\section*{Lifetime gain from incomplete deuteration}

\subsection*{Model and result}

Consider a transistor whose gate interface carries $N$ passivated silicon bonds. After a deuterium anneal, a fraction $x$ of them are Si--D bonds and the remaining fraction $1-x$ are Si--H bonds, with $0<x<1$. Thus $x$ is the composition of the interface at the start of stress. Hot-carrier stress begins at time $t=0$ and breaks bonds according to four premises.

\begin{enumerate}
\item[P1.] In a time $dt$ an intact Si--H bond breaks with probability $k_{\mathrm H}\,dt$ and an intact Si--D bond with probability $k_{\mathrm D}\,dt$, independently of all other bonds. Both rates are constant in time and the same at every site.
\item[P2.] A broken bond stays broken, and no bond changes its isotope during stress.
\item[P3.] The damage is the fraction of the $N$ bonds that are broken, whichever isotope they carried. The device fails when the damage reaches a fixed level $\delta$, with $0<\delta<1$.
\item[P4.] The reference device has $x=0$ and the same $N$, $k_{\mathrm H}$ and $\delta$. The lifetime gain is the lifetime of the partly deuterated device divided by that of the reference.
\end{enumerate}

We take Si--D to be the slower bond and define
\begin{equation}\label{eq:defs}
g=\frac{k_{\mathrm H}}{k_{\mathrm D}}>1,\qquad a=1-x+\frac{x}{g}.
\end{equation}
The number $a$ is a weighted mean of $1$ and $1/g$, so $1/g<a<1$. Since $x/g$ is positive, we also have $a>1-x$. The result to be derived is that the early gain $G_0$, meaning the gain in the limit of small failure level, is
\begin{equation}\label{eq:result}
G_0=\frac{1}{1-x+x/g}<\frac{1}{1-x}.
\end{equation}
The ceiling $1/(1-x)$ holds for the early gain however large $g$ is. At a finite failure level $\delta<1-x$ the ceiling takes the larger value given in Eq.~\eqref{eq:ginf}. Route 1 obtains Eq.~\eqref{eq:result} from rate equations for the mean populations. Route 2 obtains it from the waiting times between individual breaks and uses no result of Route 1.

\subsection*{Running example: anneal through a nitride barrier}

Take a model transistor annealed in deuterium through a silicon nitride barrier, with the given outcome $x=0.3$. The barrier enters the model through this value of $x$. We assume a rate ratio $g=10$, so the gains below are those of the model. Equation~\eqref{eq:result} gives $a=0.730$ and $G_0=1.37$, against a ceiling of $1.43$. The ceiling divided by $G_0$ is $1+x/[g(1-x)]$, so raising $g$ without limit would lengthen the early lifetime by a further 4.29\,\%.

Solving Eq.~\eqref{eq:result} for $x$ gives the fraction needed to reach a target gain $G_*$ between $1$ and $g$:
\begin{equation}\label{eq:target}
x_*=\frac{1-1/G_*}{1-1/g}.
\end{equation}
A target $G_*=5$ requires $x_*=0.889$ at the assumed rate ratio. As $g\to\infty$ the requirement falls to $0.80$, which is still above the fraction left by this anneal. No rate ratio reaches that target at $x=0.3$.

The curves of the early gain $G_0$ against $x$ crowd together below the ceiling $1/(1-x)$ while most bonds are Si--H, and they spread widely only as $x\to1$, where each tends to its own $g$. The figure shows them on a logarithmic scale for the assumed rate ratios $g=2$, $10$ and $100$. At $x=0.3$ even the ceiling lies far below the target $G_*=5$, which the curve for $g=10$ reaches at $x_*=0.889$ and the curve for $g=2$ never reaches.

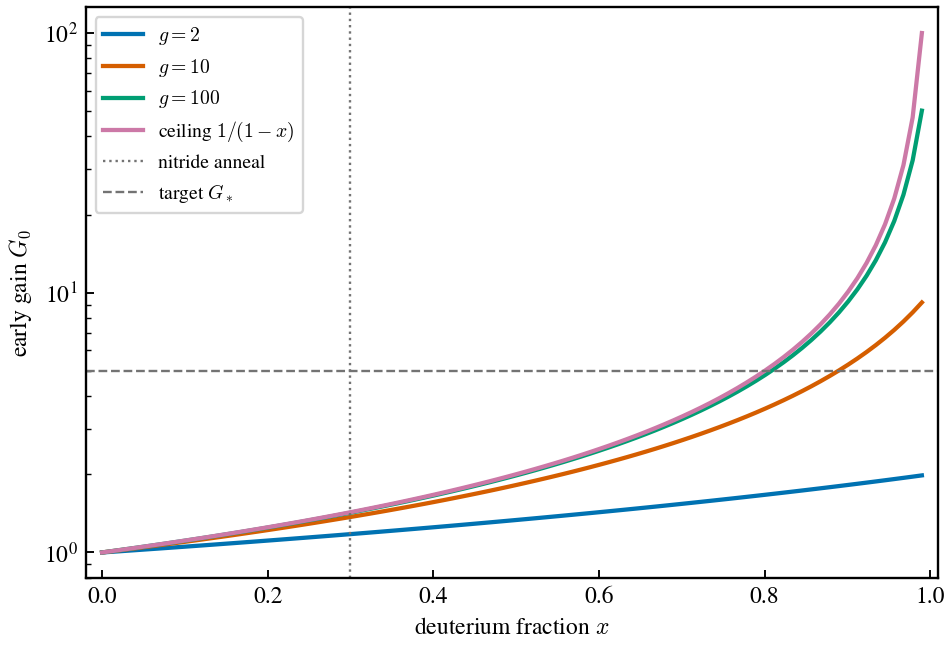

\subsection*{Route 1: rate equations for the mean populations}

\paragraph{Damage as a function of time.}
Let $n_{\mathrm H}(t)$ and $n_{\mathrm D}(t)$ be the mean numbers of intact bonds of each kind. By P1 each population loses bonds in proportion to its size, and by P2 neither has a source:
\begin{equation}\label{eq:rates}
\frac{dn_{\mathrm H}}{dt}=-k_{\mathrm H}n_{\mathrm H},\qquad
\frac{dn_{\mathrm D}}{dt}=-k_{\mathrm D}n_{\mathrm D}.
\end{equation}
The initial values are $(1-x)N$ and $xN$. In terms of the reduced time $u=k_{\mathrm H}t$ the solutions are $n_{\mathrm H}=(1-x)Ne^{-u}$ and $n_{\mathrm D}=xNe^{-u/g}$. By P3 the mean damage is $f=1-(n_{\mathrm H}+n_{\mathrm D})/N$, that is,
\begin{equation}\label{eq:damage}
f(u)=(1-x)\left(1-e^{-u}\right)+x\left(1-e^{-u/g}\right).
\end{equation}
This function rises strictly from $0$ towards $1$, so the equation $f(u_\delta)=\delta$ has a single root. In this route the lifetime is defined as $u_\delta/k_{\mathrm H}$. For the reference device the equation reads $1-e^{-u}=\delta$, with the root $u_{\mathrm{ref}}=-\ln(1-\delta)$. By P4 the rate $k_{\mathrm H}$ cancels from the ratio of lifetimes, and the gain is
\begin{equation}\label{eq:gain}
G(\delta)=\frac{u_\delta}{-\ln(1-\delta)}.
\end{equation}

\paragraph{Expansion at small damage.}
Expanding the two exponentials in Eq.~\eqref{eq:damage} gives
\begin{equation}\label{eq:series}
f(u)=au-\frac{b}{2}u^2+O(u^3),\qquad b=1-x+\frac{x}{g^2}.
\end{equation}
Because $a>0$, this series can be inverted near $u=0$. Insert $u_\delta=c_1\delta+c_2\delta^2+O(\delta^3)$ into $f(u_\delta)=\delta$. The terms of first order give $ac_1=1$, and those of second order give $ac_2-bc_1^2/2=0$. Hence
\begin{equation}\label{eq:inverse}
u_\delta=\frac{\delta}{a}+\frac{b\,\delta^2}{2a^3}+O(\delta^3),\qquad
u_{\mathrm{ref}}=\delta+\frac{\delta^2}{2}+O(\delta^3).
\end{equation}
The ratio of these two series is $(1/a)[1+(b/a^2-1)\delta/2+O(\delta^2)]$. Multiplying out the square of $a$ shows that $b-a^2=x(1-x)(1-1/g)^2$, and therefore
\begin{equation}\label{eq:first}
G(\delta)=\frac{1}{a}\left[1+\frac{x(1-x)(1-1/g)^2}{2a^2}\,\delta+O(\delta^2)\right].
\end{equation}
The limit $\delta\to0$ is $G_0=1/a$. Together with $a>1-x$, this proves Eq.~\eqref{eq:result}. In the running example the coefficient of $\delta$ inside the bracket is $0.160$.

\paragraph{Bounds at finite damage.}
Two inequalities enclose the gain without an expansion. The exponential is convex, so Jensen's inequality gives $(1-x)e^{-u}+xe^{-u/g}\ge e^{-au}$. The function $1-e^{-u}$ is concave and vanishes at $u=0$, so $1-e^{-u/g}\ge(1-e^{-u})/g$. Used in Eq.~\eqref{eq:damage}, these give
\begin{equation}\label{eq:fbounds}
a\left(1-e^{-u}\right)\le f(u)\le 1-e^{-au}.
\end{equation}
Set $u=u_\delta$, so that the middle member equals $\delta$. The right inequality then gives $u_\delta\ge-\ln(1-\delta)/a$. For $\delta<a$ the left one gives $u_\delta\le-\ln(1-\delta/a)$. Dividing by $u_{\mathrm{ref}}$, we find
\begin{equation}\label{eq:gbounds}
\frac{1}{a}\le G(\delta)\le\frac{\ln(1-\delta/a)}{\ln(1-\delta)}\qquad(\delta<a).
\end{equation}
The upper bound tends to $1/a$ as $\delta\to0$, which confirms the limit. The lower bound shows that the early gain is a floor for the gain at finite damage.

\paragraph{The ceiling at finite damage.}
At fixed $u>0$ the damage in Eq.~\eqref{eq:damage} decreases as $g$ increases, so $u_\delta$ increases with $g$. As $g\to\infty$ the Si--D term vanishes and $f(u)$ tends to $(1-x)(1-e^{-u})$. This limiting curve reaches the level $\delta$ if $\delta<1-x$. Solving for that crossing gives the least upper bound of the gain over all $g$:
\begin{equation}\label{eq:ginf}
G_\infty(\delta)=\frac{\ln\left[1-\delta/(1-x)\right]}{\ln(1-\delta)}
=\frac{1}{1-x}\left[1+\frac{x\,\delta}{2(1-x)}+O(\delta^2)\right].
\end{equation}
To compare it with $1/(1-x)$, use $-\ln(1-y)=\sum_{l\ge1}y^l/l$ in the numerator and the denominator. The $l$th term above is $(1-x)^{-l}$ times the $l$th term below. This factor equals $1/(1-x)$ for $l=1$ and is larger for every later term. Hence $G_\infty(\delta)>1/(1-x)$, and the two meet as $\delta\to0$.

If $\delta>1-x$, the Si--H bonds are too few to cause failure by themselves. The failure condition $(1-x)e^{-u_\delta}+xe^{-u_\delta/g}=1-\delta$ implies $xe^{-u_\delta/g}<1-\delta$, or
\begin{equation}\label{eq:large}
u_\delta>g\ln\frac{x}{1-\delta}.
\end{equation}
The logarithm is positive in this range, so the gain grows without bound as $g$ increases.

\paragraph{Values for the nitride example.}
The table lists the early gain and the gain at two failure levels for $x=0.3$ and three assumed rate ratios. The entries at finite $\delta$ come from solving $f(u_\delta)=\delta$ numerically and applying Eq.~\eqref{eq:gain}. The last row comes from Eq.~\eqref{eq:ginf}.

\begin{center}
\begin{tabular}{cccc}
\hline
$g$ & $G_0$ & $G$ at $\delta=0.01$ & $G$ at $\delta=0.1$ \\
\hline
2 & 1.176 & 1.177 & 1.181 \\
10 & 1.370 & 1.372 & 1.394 \\
100 & 1.422 & 1.425 & 1.456 \\
$\infty$ & 1.429 & 1.432 & 1.463 \\
\hline
\end{tabular}
\end{center}

The entry for $g=100$ and $\delta=0.1$ lies above $1/(1-x)$ and below $G_\infty(\delta)$. At that failure level the applicable ceiling is Eq.~\eqref{eq:ginf}.

\subsection*{Route 2: waiting times between individual breaks}

\paragraph{States and lifetime.}
Now follow a single device with whole numbers $N_{\mathrm H}=(1-x)N$ and $N_{\mathrm D}=xN$ of the two kinds of bond. It fails at the $m$th break, which corresponds to $\delta=m/N$. The time $T_m$ of that break is a random variable, and in this route the lifetime is defined as its mean $\langle T_m\rangle$. The gain is
\begin{equation}\label{eq:gm}
\mathcal G_m=\frac{\langle T_m\rangle}{\langle T_m\rangle_{\mathrm{ref}}}.
\end{equation}
The state $(i,j)$ means that $i$ Si--H bonds and $j$ Si--D bonds are broken. By P2 each step raises either $i$ or $j$ by one.

\paragraph{One waiting time.}
Consider an intact bond of rate $k$, and divide a further time $s$ into $q$ equal intervals. By P1 the probability that the bond survives all of them tends to $\lim_{q\to\infty}(1-ks/q)^q=e^{-ks}$, whatever the age of the bond. The bonds are independent, so the probability that none breaks during $s$ is the product of these factors over all intact bonds. The product is $e^{-\Lambda s}$, with
\begin{equation}\label{eq:lambda}
\Lambda(i,j)=(N_{\mathrm H}-i)k_{\mathrm H}+(N_{\mathrm D}-j)k_{\mathrm D}
=k_{\mathrm H}\left(Na-i-\frac{j}{g}\right).
\end{equation}
The mean of a non-negative random time is the integral of its survival probability. The mean wait in the state $(i,j)$ is therefore
\begin{equation}\label{eq:wait}
\int_0^\infty e^{-\Lambda s}\,ds=\frac{1}{\Lambda(i,j)}.
\end{equation}
The probability that the wait ends between $s$ and $s+ds$ with an Si--H break is $e^{-\Lambda s}(N_{\mathrm H}-i)k_{\mathrm H}\,ds$. Integration over $s$ shows that the next break is an Si--H bond with probability $(N_{\mathrm H}-i)k_{\mathrm H}/\Lambda$. Likewise it is an Si--D bond with probability $(N_{\mathrm D}-j)k_{\mathrm D}/\Lambda$.

\paragraph{The first break.}
In the initial state $\Lambda(0,0)=Nak_{\mathrm H}$, while the reference device has the total rate $Nk_{\mathrm H}$. Equation~\eqref{eq:wait} gives
\begin{equation}\label{eq:g1}
\mathcal G_1=\frac{Nk_{\mathrm H}}{Nak_{\mathrm H}}=\frac{1}{1-x+x/g}
\end{equation}
for any $N$. The survival probabilities of the two devices, $e^{-Nak_{\mathrm H}t}$ and $e^{-Nk_{\mathrm H}t}$, differ by a rescaling of time. Every quantile of the first-break time therefore gains the same factor as the mean.

The ceiling follows from the Si--H bonds alone. They contribute $(1-x)Nk_{\mathrm H}$ to the initial rate, and the Si--D bonds add a positive amount to it. The mean first wait is thus shorter than $1/[(1-x)Nk_{\mathrm H}]$, which gives $\mathcal G_1<1/(1-x)$. The probability that the first broken bond is an Si--H bond is $(1-x)/a$, or 95.9\,\% in the running example.

\paragraph{Later breaks.}
Let $\theta(i,j)$ be the mean time remaining until failure from the state $(i,j)$. It is the mean wait in that state plus the remaining time from the next state, averaged over the two possible steps:
\begin{equation}\label{eq:recursion}
\theta(i,j)=\frac{1+(N_{\mathrm H}-i)k_{\mathrm H}\,\theta(i+1,j)+(N_{\mathrm D}-j)k_{\mathrm D}\,\theta(i,j+1)}{\Lambda(i,j)}.
\end{equation}
The boundary condition is $\theta=0$ for $i+j=m$, and a term is dropped when no bond of its kind remains. Working back to the initial state gives $\langle T_m\rangle=\theta(0,0)$. In the reference device the total rate after $r$ breaks is $(N-r)k_{\mathrm H}$, so
\begin{equation}\label{eq:tref}
\langle T_m\rangle_{\mathrm{ref}}=\frac{1}{k_{\mathrm H}}\sum_{r=0}^{m-1}\frac{1}{N-r}.
\end{equation}

The early gain can be found without solving the recursion. After $r=i+j$ breaks, the quantity $i+j/g$ lies between $r/g$ and $r$, whatever the order in which the bonds broke. Equation~\eqref{eq:lambda} then places $\Lambda/k_{\mathrm H}$ between $Na-r$ and $Na-r/g$. The time $T_m$ is the sum of $m$ successive waits, and the mean of a sum is the sum of the means. Provided $m-1<Na$,
\begin{equation}\label{eq:tbounds}
\sum_{r=0}^{m-1}\frac{1}{Na-r/g}\le k_{\mathrm H}\langle T_m\rangle\le\sum_{r=0}^{m-1}\frac{1}{Na-r}.
\end{equation}
Compare these sums term by term with Eq.~\eqref{eq:tref}. The ratios of corresponding terms are $(N-r)/(Na-r/g)$ on the left and $(N-r)/(Na-r)$ on the right. Treating $r$ as continuous, their derivatives are
\begin{equation}\label{eq:slopes}
\frac{d}{dr}\frac{N-r}{Na-r/g}=-\frac{N(a-1/g)}{(Na-r/g)^2}<0,\qquad
\frac{d}{dr}\frac{N-r}{Na-r}=\frac{N(1-a)}{(Na-r)^2}>0.
\end{equation}
The left ratio is thus smallest, and the right ratio largest, at $r=m-1$. A ratio of two sums of positive terms lies between the smallest and the largest ratio of corresponding terms. With $\varepsilon=(m-1)/N$ we obtain
\begin{equation}\label{eq:sandwich}
\frac{1-\varepsilon}{a-\varepsilon/g}\le\mathcal G_m\le\frac{1-\varepsilon}{a-\varepsilon}\qquad(\varepsilon<a).
\end{equation}
Multiplying by $a$ and subtracting one turns this into a bound on the relative departure from $1/a$:
\begin{equation}\label{eq:error}
-\frac{\varepsilon\,(a-1/g)}{a-\varepsilon/g}\le a\,\mathcal G_m-1\le\frac{\varepsilon\,(1-a)}{a-\varepsilon}.
\end{equation}
Both ends vanish as $\varepsilon\to0$. The gain therefore tends to $1/a$ whenever the failure count is a vanishing fraction of $N$, even if $m$ itself grows. Since $a>1-x$, this proves Eq.~\eqref{eq:result} a second time.

\paragraph{Values for the nitride example.}
Keep $x=0.3$ and $g=10$, assume $N=100$ bonds, and let the device fail at the third break. Equations~\eqref{eq:recursion} and \eqref{eq:tref} give $k_{\mathrm H}\langle T_3\rangle=0.04165$ and $k_{\mathrm H}\langle T_3\rangle_{\mathrm{ref}}=0.03031$. Their ratio is $\mathcal G_3=1.374$. It lies between the bounds $1.346$ and $1.380$ of Eq.~\eqref{eq:sandwich}, as does the early gain $1.370$.

\subsection*{What each route assumes}

\paragraph{Premises common to both.}
Both routes use P1 to P4. Premise P1 makes the rate of a bond independent of the damage already done. Premise P2 removes source terms from Eq.~\eqref{eq:rates} and backward steps from Eq.~\eqref{eq:recursion}. Premise P3 lets the two kinds of break be added with equal weight, and P4 lets $k_{\mathrm H}$ cancel. Neither route uses a mechanism of bond breaking. The stress conditions therefore affect the early gain through the value of $g$, which both routes take as an input.

\paragraph{Route 1.}
This route defines the lifetime as the time at which the mean damage reaches $\delta$. Its equations are linear, so $x$ may be an average over devices with the same $N$, and $xN$ need not be a whole number. Its small-damage condition is $\delta\ll a$, under which the two bounds in Eq.~\eqref{eq:gbounds} approach each other.

Applying the mean curve to a single device of given composition takes one more condition. The number of broken bonds is a sum of independent variables, each equal to one with some probability $p$ and to zero otherwise. Each has variance $p(1-p)\le p$, so the variance of the count is at most its mean, which is $N\delta$ at the lifetime. The relative standard deviation of the damage is then at most $1/\sqrt{N\delta}$. Route 1 thus gives the early gain of a single device when $1/N\ll\delta\ll a$.

\paragraph{Route 2.}
This route defines the lifetime as the mean time at which the damage reaches $\delta$. It assumes fixed whole numbers $N_{\mathrm H}$ and $N_{\mathrm D}$. It uses independence to multiply survival probabilities, and it uses the constancy of the rates to restart the clock after each break. It needs no large number of bonds or of breaks. Its small-damage condition is $\varepsilon\ll a$, and for $m=1$ Eq.~\eqref{eq:g1} holds without any limit being taken.

The two definitions of lifetime give different gains at finite damage. For the device with $N=100$ and $m=3$, where $\delta=0.030$, Route 1 gives $1.377$ and Route 2 gives $1.374$. Equations~\eqref{eq:gbounds} and \eqref{eq:error} show that the two share the limit $G_0$.

\paragraph{Equal rates at all sites in Route 2.}
Let site $l$ have the rate $k_l$ when it carries hydrogen and $k_l/g$ when it carries deuterium. The initial total rate is still the sum of the rates of all bonds. Dividing the reference sum by it gives
\begin{equation}\label{eq:weighted}
\mathcal G_1=\frac{1}{1-x_w+x_w/g},\qquad
x_w=\frac{\sum_{l\in\mathrm{D}}k_l}{\sum_l k_l},
\end{equation}
where the upper sum runs over the deuterated sites. The first-break gain keeps its form, with the deuterium fraction weighted by the breaking rate. Equal rates are sufficient to make $x_w=x$.

\paragraph{Equal rates at all sites in Route 1.}
Let the Si--H rates have a probability density $P(k)$. Assume that the isotope at a site is independent of $k$ and that deuterium divides each rate by the same $g$. Averaging Eq.~\eqref{eq:damage} over the sites gives
\begin{equation}\label{eq:mix}
f=(1-x)F(t)+xF(t/g),\qquad
F(t)=\int_0^\infty P(k)\left(1-e^{-kt}\right)dk,
\end{equation}
where $F$ is the damage of the reference device. Suppose that $F(t)/t^n$ tends to a positive constant $C$ as $t\to0$, with $n>0$. To leading order the reference then fails when $Ct^n=\delta$, and the deuterated device when $Ct^n(1-x+xg^{-n})=\delta$. The ratio of these two times is
\begin{equation}\label{eq:power}
G_0^{(n)}=\left(1-x+xg^{-n}\right)^{-1/n}<(1-x)^{-1/n}.
\end{equation}
If $P$ has a finite mean, then $(1-e^{-kt})/t$ rises to $k$ as $t\to0$, and by monotone convergence $F(t)/t$ tends to that mean. In this case $n=1$, and Eq.~\eqref{eq:power} reduces to Eq.~\eqref{eq:result}.

For a model with an infinite mean rate, assume the following density with a rate scale $\kappa$. Its Laplace transform gives $F$:
\begin{equation}\label{eq:levy}
P(k)=\frac{\sqrt{\kappa}}{2\sqrt{\pi}\,k^{3/2}}\,e^{-\kappa/(4k)},\qquad
F(t)=1-e^{-\sqrt{\kappa t}}.
\end{equation}
Here $n=1/2$. With $x=0.3$ and $g=10$, Eq.~\eqref{eq:power} gives an early gain of $1.58$, which exceeds $1/(1-x)$, and a ceiling of $2.04$. Independence of the bonds is therefore not sufficient for Eq.~\eqref{eq:result}. Route 1 also uses damage that starts linearly in time, which follows from P1 or, for distributed rates, from a finite mean rate.